# How a uniform energy grid counts one resonance

## 1. One level, two contacts

The model has a single level at energy $E_r$, standing for one spin state of a silicon quantum dot. It is tunnel-coupled to a left and a right contact. Electrons do not interact, and the couplings $\Gamma_L$ and $\Gamma_R$ do not depend on energy. The retarded Green function is then one number at each energy,

$$G(E)=\frac{1}{E-E_r+i\Gamma/2},\qquad \Gamma=\Gamma_L+\Gamma_R ,$$

where any constant level shift is included in $E_r$. Its spectral line, normalised to unit area, is

$$L(E)=-\frac{1}{\pi}\,\mathrm{Im}\,G(E)=\frac{1}{\pi}\,\frac{\Gamma/2}{(E-E_r)^2+(\Gamma/2)^2}.$$

Here $\Gamma$ is the full width at half maximum. The transmission $T=\Gamma_L\Gamma_R|G|^2$ has the same shape:

$$T(E)=\frac{2\pi\,\Gamma_L\Gamma_R}{\Gamma}\,L(E).$$

Two observables follow from the area of $L$.

- If both contacts are filled at all energies, the level's occupation is $\int L\,dE=1$.
- If the left contact is filled and the right one empty at all energies, the Landauer formula gives a current of magnitude
$$I=\frac{e}{2\pi\hbar}\int T\,dE=\frac{e}{\hbar}\,\frac{\Gamma_L\Gamma_R}{\Gamma}.$$

Take assumed couplings $\Gamma_L=$ 0.01 meV and $\Gamma_R=$ 0.03 meV. Then $\Gamma=$ 0.040 meV and $I=$ 1.83 × 10⁻⁹ A.

Now let a solver replace the integral by a sum over the nodes $E_n=n\Delta$, with $n$ running over all integers. The energy origin is a node. The quantity to find is

$$\rho=\frac{\text{numerical area}}{\text{exact area}}=\Delta\sum_{n=-\infty}^{\infty}L(n\Delta).$$

Both observables above are multiplied by this same $\rho$.

> **Predict.** A node sits exactly on the resonance. Is the computed occupation below 1, equal to 1, or above 1?

## 2. The smallest case: a node on the peak

Measure energies in units of the spacing:

$$x=\frac{E_r}{\Delta},\qquad y=\frac{\Gamma}{2\Delta},\qquad \rho=\frac1\pi\sum_{n}\frac{y}{(n-x)^2+y^2}.$$

Set $x=0$. The partial-fraction expansion of the cotangent, valid for non-integer $z$ with symmetric summation, is

$$\pi\cot\pi z=\lim_{N\to\infty}\sum_{n=-N}^{N}\frac{1}{z-n}.$$

At $z=iy$, the terms $n$ and $-n$ combine to $-2iy/(n^2+y^2)$, and the term $n=0$ is $-i/y$. The left side is $-i\pi\coth\pi y$. Hence

$$\sum_n\frac{y}{n^2+y^2}=\pi\coth\pi y .$$

With the abbreviation $a=2\pi y=\pi\Gamma/\Delta$,

$$\rho_{\text{node}}=\coth\frac a2 .$$

**Answer.** For $a>0$ the hyperbolic cotangent exceeds 1, so the filled level appears to hold more than one electron.

> **Predict.** Shift the level halfway between two nodes. Can you find the new area without doing another infinite sum?

## 3. The halfway case from two interleaved grids

Put the level back on a node and halve the spacing. The fine grid consists of the original nodes and their midpoints, and each point now has weight $\Delta/2$. Its area is therefore the mean of two coarse-grid areas: one with a node on the peak, and one with the peak halfway between nodes.

Halving $\Delta$ doubles $a$, so the fine-grid area is $\coth a$. This gives

$$\coth a=\tfrac12\left(\rho_{\text{node}}+\rho_{\text{half}}\right)
\quad\Rightarrow\quad
\rho_{\text{half}}=2\coth a-\coth\frac a2 .$$

Write $t=\tanh(a/2)$. Since $2\coth a=t+1/t$,

$$\rho_{\text{half}}=\tanh\frac a2 .$$

**Answer.** Yes. The halfway area is the reciprocal of the on-node area, and it is below 1.

The two closed forms give these values for the model level:

| $\Delta$ (meV) | $\rho$, node on peak | $\rho$, peak halfway |
|---|---|---|
| 0.16 | 2.6761 | 0.37368 |
| 0.08 | 1.5249 | 0.65579 |
| 0.04 | 1.0903 | 0.91715 |
| 0.02 | 1.0037 | 0.99627 |

> **Predict.** Which single function of $E_r$ has period $\Delta$ and joins these two values?

## 4. The general statement

Use the same cotangent expansion at $z=x+iy$. Each term has imaginary part

$$\mathrm{Im}\,\frac1{z-n}=-\frac{y}{(n-x)^2+y^2},$$

so $\rho=-\mathrm{Im}\cot\pi(x+iy)$. For real $u$ and $v$,

$$\cot(u+iv)=\frac{\sin2u-i\sinh2v}{\cosh2v-\cos2u}.$$

With $2u=2\pi x$ and $2v=a$, the result is

$$\boxed{\;\rho=\frac{\sinh(\pi\Gamma/\Delta)}{\cosh(\pi\Gamma/\Delta)-\cos(2\pi E_r/\Delta)}\;}$$

**Compare.** For a node on the peak the cosine is $1$, and

$$\frac{\sinh a}{\cosh a-1}=\coth\frac a2 .$$

Halfway between nodes the cosine is $-1$, and

$$\frac{\sinh a}{\cosh a+1}=\tanh\frac a2 .$$

Both small cases are recovered.

For a case in between, put the level at an assumed $E_r=$ 0.05 meV and use $\Delta=$ 0.08 meV. The formula gives $\rho=$ 0.71551. The solver would report a current of 1.31 × 10⁻⁹ A instead of 1.83 × 10⁻⁹ A.

> **Predict.** A gate moves $E_r$ steadily across the grid. The exact current of Section 1 does not depend on $E_r$. What does the computed current do?

**Answer.** It oscillates with period $\Delta$ in $E_r$. At $\Delta=$ 0.16 meV it swings between 6.82 × 10⁻¹⁰ A and 4.89 × 10⁻⁹ A. This ripple comes from the grid.

## 5. The largest error

At fixed $a$, the denominator of $\rho$ falls as the cosine rises. The area is therefore largest with a node on the peak and smallest with the peak halfway. With $q=e^{-a}$, the two deviations are

$$\coth\frac a2-1=\frac{2q}{1-q},\qquad 1-\tanh\frac a2=\frac{2q}{1+q}.$$

The first is larger, so the worst relative error over all alignments is

$$\varepsilon=\frac{2q}{1-q}=\frac{2}{e^{\pi\Gamma/\Delta}-1}.$$

The short estimate $2e^{-\pi\Gamma/\Delta}$ lies below this maximum, so it is not itself a bound. For $\Delta\le\Gamma$ we have $q\le e^{-\pi}$, which gives a true bound of the same form:

$$|\rho-1|\le\frac{2}{1-e^{-\pi}}\,e^{-\pi\Gamma/\Delta}.$$

The factor $1/(1-e^{-\pi})$ is 1.045.

| $\Delta$ (meV) | worst error $\varepsilon$ | estimate $2e^{-\pi\Gamma/\Delta}$ |
|---|---|---|
| 0.16 | 1.68 | 0.912 |
| 0.08 | 0.525 | 0.416 |
| 0.04 | 0.0903 | 0.0864 |
| 0.02 | 0.00374 | 0.00373 |

> **Predict.** You halve the spacing. Does the worst error fall by a fixed factor?

**Answer.** No. Halving $\Delta$ replaces $q$ by $q^2$. Solving $\varepsilon=2q/(1-q)$ for $q$ gives $q=\varepsilon/(2+\varepsilon)$, and therefore

$$\varepsilon_{\text{new}}=\frac{2q^2}{1-q^2}=\frac{\varepsilon^2}{2(1+\varepsilon)} .$$

The new error is below half the square of the old one. Starting from 0.0903 at $\Delta=$ 0.04 meV, this rule gives 0.00374, the entry in the last row.

## 6. Why the error is exponential

Look at the line in time. Its Fourier transform is

$$C(t)=\int L(E)\,e^{-iEt/\hbar}\,dE=e^{-iE_rt/\hbar}\,e^{-\Gamma|t|/2\hbar}.$$

The Poisson summation formula applies here because $L$ is continuous and falls as $1/E^2$, and $C$ falls exponentially. It turns the grid sum into

$$\Delta\sum_nL(n\Delta)=\sum_{k=-\infty}^{\infty}C(t_k),\qquad t_k=\frac{2\pi\hbar k}{\Delta}.$$

The term $k=0$ is the exact area, 1. All other terms are grid error.

> **Predict.** What are the size and phase of the term $k$?

**Answer.** Inserting $t_k$ gives size $q^{|k|}$ and phase $-k\theta$, with $\theta=2\pi E_r/\Delta$. Pairing $k$ with $-k$ and summing the geometric series,

$$\rho=1+2\sum_{k=1}^{\infty}q^k\cos k\theta=\frac{1-q^2}{1-2q\cos\theta+q^2}.$$

Multiplying numerator and denominator by $e^{a}/2$ returns the boxed formula.

At $\Delta=$ 0.08 meV the first repeat time is $t_1=$ 5.17 × 10⁻¹¹ s, and the amplitude left by then is $q=$ 0.208. A finer grid postpones $t_1$, so the amplitude has longer to decay.

> **Predict.** Can a coarse grid give the right area by luck of alignment?

**Answer.** Yes. Setting $\rho=1$ requires $\cos\theta=\cosh a-\sinh a=e^{-a}$, which has a solution for every $a>0$. At $\Delta=$ 0.08 meV the level must lie 0.0173 meV from a node. The average of $\rho$ over one full period of $\theta$ is also 1, because each cosine in the series averages to zero. Agreement at one gate setting thus does not show that the grid resolves the line.

The numerical areas for spacings of 0.16 meV, 0.08 meV and 0.04 meV are compared with the exact area as $E_r$ moves across the grid, with $\Gamma=$ 0.040 meV held fixed. Each curve crosses the exact value twice per period, even on the coarsest grid. What distinguishes the finer grids is the smaller swing between crossings.

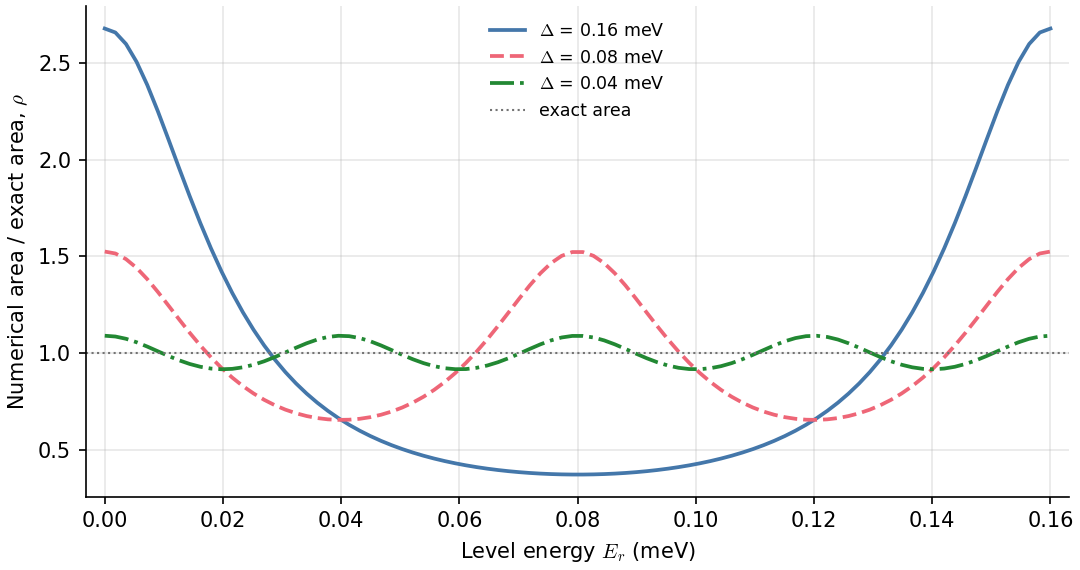

## 7. Choose a spacing yourself

Require a relative area error of at most $\tau=$ 0.001 for every position of the level. Try to solve for $\Delta$ before reading on.

The condition $2/(e^{\pi\Gamma/\Delta}-1)\le\tau$ rearranges to

$$\Delta\le\frac{\pi\Gamma}{\ln(1+2/\tau)} .$$

For the model level this is 0.01653 meV, or 0.413 of the full width. Using $2e^{-\pi\Gamma/\Delta}=\tau$ instead would drop the 1 inside the logarithm and permit a slightly larger spacing, which misses the requirement for a node on the peak.

These results hold under the stated premises: a Lorentzian line with constant $\Gamma$, constant contact fillings, and a uniform grid without ends.